# Why does the contact spreading resistance of a layered ribbon not depend on its thickness?

**Question.** I have a graphite-like ribbon of thickness $t=$ 20 nm with a resistivity ratio $\rho_c/\rho_{ab}=$ 1000. A perfect metal contact lies on part of its top face. I assume an in-plane resistivity $\rho_{ab}=$ 5 × 10⁻⁷ Ω m and a width $W=$ 100 nm. I was given an excess resistance per contact of

$$R_{\rm ex}=\frac{2\ln 2}{\pi}\,\frac{\sqrt{\rho_{ab}\rho_c}}{W}.$$

The current has to travel down through the stack, so why is there no $t$ in this formula? Is there a model small enough to solve by hand in which the thickness cancels exactly?

---

**Answer.** Yes: two sheets suffice. A thicker stack needs a longer distance to spread the current, but each unit of that distance costs less resistance. The two factors cancel. Two sheets give the same dependence on $\rho_{ab}$, $\rho_c$, $W$ and $t$ as your formula, with a different numerical coefficient. Refining the sheets at fixed $t$ turns that coefficient into $2\ln2/\pi$.

## What is being calculated

The contact covers the top face for $x<0$ and is held at zero potential. The face is bare for $x>0$. All other faces are insulating, the stack is uniform and ohmic, and nothing varies across the width. "Long" means that both the covered and the bare part are treated as semi-infinite.

A current $I$ flows along the bare ribbon towards the contact. Far from the edge the potential is

$$V=\frac{\rho_{ab}I}{Wt}(x+\Delta),\qquad R_{\rm ex}=\frac{\rho_{ab}\Delta}{Wt}.$$

The excess resistance is thus counted from the contact edge, and $\Delta$ is the equivalent extra length of ribbon.

## The two-sheet model

Divide the stack into two sheets of thickness $d=t/2$, each with one potential $V_n(x)$ at its mid-height. Sheet 1 is on top.

- Each sheet has sheet resistance $\rho_{ab}/d$.
- The two mid-heights are a distance $d$ apart, so their coupling has resistance times area $\rho_c d$.
- The contact is $d/2$ above the middle of sheet 1, which gives $\rho_c d/2$.

One sheet alone would have no partner with which to exchange current beyond the edge. Two is therefore the smallest number that includes spreading on both sides of the edge.

Measure distance as $s=x/\ell$ with $\ell=d\sqrt{\rho_c/\rho_{ab}}$, and let primes denote $d/ds$. Current conservation gives

$$s<0:\quad V_1''=3V_1-V_2,\qquad V_2''=V_2-V_1,$$

$$s>0:\quad V_1''=V_1-V_2,\qquad V_2''=V_2-V_1.$$

No material parameter is left in these equations.

**Bare side.** The mean potential is linear and the half-difference decays:

$$\frac{V_1+V_2}{2}=G(s+\lambda),\qquad \frac{V_1-V_2}{2}=D\,e^{-\sqrt2\,s}.$$

Here $G$ is set by the current, and $\lambda=\Delta/\ell$ is the number we want.

**Covered side.** Write the equations as $V''=KV$. The solution that vanishes for $s\to-\infty$ is $V=e^{Ss}V(0)$, where $S$ is the positive square root of $K$. Since $\det K=2$ and $\operatorname{tr}K=4$, the Cayley–Hamilton theorem gives

$$S=\frac{K+\sqrt2\,\mathbb 1}{q}=\frac1q\begin{pmatrix}3+\sqrt2&-1\\-1&1+\sqrt2\end{pmatrix},\qquad q=\sqrt{4+2\sqrt2}.$$

**Matching.** Potentials and sheet currents are continuous at $s=0$, so $V'(0)=SV(0)$. With $M=G\lambda$, the sum and the difference of its two rows are

$$qG=(1+\sqrt2)M+D,\qquad -\sqrt2\,qD=M+(3+\sqrt2)D.$$

Eliminating $D$ gives

$$\lambda=\frac{q}{1+\sqrt2-\dfrac{1}{3+\sqrt2+\sqrt2\,q}}=\frac{q-1}{\sqrt2},$$

where the last step uses $q^2=4+2\sqrt2$. Now put the units back:

$$R_{\rm ex}^{(2)}=\frac{\rho_{ab}}{Wt}\,\lambda\,\frac t2\sqrt{\frac{\rho_c}{\rho_{ab}}}
=\frac{\sqrt{4+2\sqrt2}-1}{2\sqrt2}\;\frac{\sqrt{\rho_{ab}\rho_c}}{W}.$$

The thickness has cancelled without any approximation inside the model. The coefficient is 0.5703.

## Your ribbon, and two others

Keep two sheets and change only the total thickness:

| $t$ (nm) | $\rho_{ab}/t$ (Ω per square) | $\Delta$ (nm) | $R_{\rm ex}^{(2)}$ (Ω) |
|---|---|---|---|
| 10 | 50 | 180 | 90.2 |
| 20 | 25 | 361 | 90.2 |
| 40 | 12.5 | 721 | 90.2 |

The second column halves each time the third doubles. These resistances belong to the model with your assumed $\rho_{ab}$ and $W$.

## Comparison with the continuous stack

For the continuous stack, measure height $y$ from the bottom and stretch it to $Y=y\sqrt{\rho_c/\rho_{ab}}$. The potential then obeys Laplace's equation in a strip of height

$$h=t\sqrt{\rho_c/\rho_{ab}},$$

which is 632 nm here. With $z=x+iY$, take

$$V\propto\operatorname{Re}\,\operatorname{arcosh}\!\left(1+2e^{\pi z/h}\right).$$

This meets every boundary condition:

- On the bottom the argument exceeds 1. The imaginary part is constant, so no current crosses.
- On the covered top the argument lies between $-1$ and $1$. The real part is zero, as the contact requires.
- On the bare top the argument is below $-1$. The imaginary part is again constant.

For large positive $x$ the function tends to $\pi z/h+2\ln2$. Hence

$$\Delta=\frac{2\ln2}{\pi}h,\qquad R_{\rm ex}=\frac{2\ln2}{\pi}\frac{\sqrt{\rho_{ab}\rho_c}}{W}.$$

Your ribbon gets $\Delta=$ 279 nm and $R_{\rm ex}=$ 69.8 Ω. The two-sheet value is 1.29 times as large.

Extending the far linear potential back to the contact edge gives $R_{\rm ex}$, and back to zero potential gives $x=-\Delta$. The plot does this for the continuous stack at $t=$ 20 nm and 40 nm, showing $V/I$ on the bottom face together with its far straight line, with $\rho_{ab}=$ 5 × 10⁻⁷ Ω m, $\rho_c/\rho_{ab}=$ 1000 and $W=$ 100 nm held fixed. The line for the thicker stack is half as steep and reaches zero twice as far behind the edge, so both lines cross $x=0$ at the same 69.8 Ω.

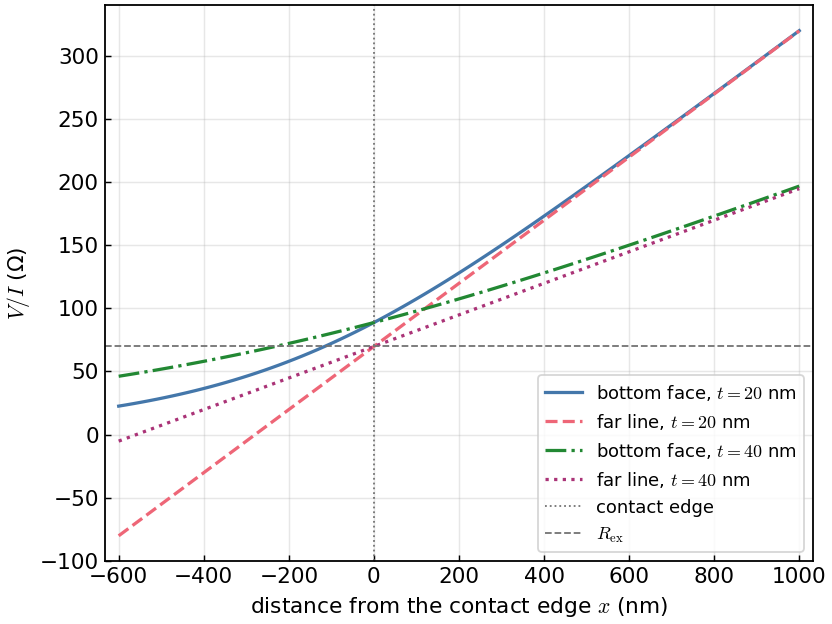

The same function shows what "long" refers to. Deep under the contact it falls as $e^{\pi x/(2h)}$, with a decay length $2h/\pi$ of 403 nm. The contact length has to be large compared with this length, not merely with $t$.

## How the coefficient becomes $2\ln2/\pi$

Use $N$ sheets of thickness $t/N$ with the same coupling rules, and set $\ell=(t/N)\sqrt{\rho_c/\rho_{ab}}$. In units of $1/\ell$, the decay constants are

$$k_m=2\sin\frac{(2m-1)\pi}{4N}\ \ (m=1,\dots,N),\qquad
\kappa_m=2\sin\frac{m\pi}{2N}\ \ (m=1,\dots,N-1)$$

for the covered and the bare side. The bare side also has the linear mode.

Let $P(p)=\int_0^\infty V_1e^{-ps}ds$ and $Q(p)=\int_{-\infty}^0V_1e^{-ps}ds$. The contact adds only the term $2V_1$ to the top-sheet equation for $s<0$. Transforming all sheet equations for $0<\operatorname{Re}p<k_1$ and using the determinant formula for a rank-one change gives

$$P(p)=-\frac{\prod_m(p^2-k_m^2)}{p^2\prod_m(p^2-\kappa_m^2)}\,Q(p).$$

Move the factors $p+k_m$, $p+\kappa_m$ and $p^2$ to the left:

$$P\,\frac{p^2\prod_m(p+\kappa_m)}{\prod_m(p+k_m)}=-Q\,\frac{\prod_m(p-k_m)}{\prod_m(p-\kappa_m)}.$$

Both sides are rational functions. The left one can have poles only at $-k_m$, the right one only at $\kappa_m$. As they are equal, neither has any. Since $P\to V_1(0)/p$ for large $p$, both sides stay bounded and equal a constant $C$. So

$$P(p)=C\,\frac{\prod_m(p+k_m)}{p^2\prod_m(p+\kappa_m)}.$$

The asymptote $G(s+\lambda)$ contributes $G(1+\lambda p)/p^2$ near $p=0$. Comparing the first two terms yields

$$\lambda=\sum_{m=1}^{N}\frac1{k_m}-\sum_{m=1}^{N-1}\frac1{\kappa_m},\qquad
R_{\rm ex}^{(N)}=f_N\frac{\sqrt{\rho_{ab}\rho_c}}{W},\quad f_N=\frac{\lambda}{N}.$$

For $N=2$ this reproduces the hand calculation.

For the limit, write $1/\sin u=1/u+g(u)$. On $0<u\le\pi/2$ the function $g$ increases from 0, because all its series coefficients are positive. The sample points of the two sums alternate, so the $g$ terms together contribute between 0 and $g(\pi/2)/(2N)$ to $f_N$, which vanishes. The $1/u$ terms leave

$$f_N\to\frac1\pi\sum_{m=1}^{\infty}\left(\frac1{m-\frac12}-\frac1m\right)=\frac{2\ln2}{\pi}.$$

To attach a sheet count to your thickness, I borrow the spacing of AB graphite, half of $c=$ 6.7076 Å (compiled value, Lebedeva 2016). The nearest whole number of sheets is 60.

| Sheets $N$ | $f_N$ | $R_{\rm ex}^{(N)}$ (Ω) |
|---|---|---|
| 1 | 0.7071 | 112 |
| 2 | 0.5703 | 90.2 |
| 4 | 0.5048 | 79.8 |
| 60 | 0.4454 | 70.4 |
| continuous | 0.4413 | 69.8 |

Thickness cancels exactly when $N$ is fixed and the sheets are scaled with the stack. If the sheet spacing is fixed instead, a thicker stack has more sheets, and $R_{\rm ex}$ changes through $f_N$. In the continuous stack there is no sheet spacing, so $h$ is the sole length that $\Delta$ can follow. Multiplying $\Delta\propto t$ by the resistance per length, $\rho_{ab}/(Wt)$, removes the thickness.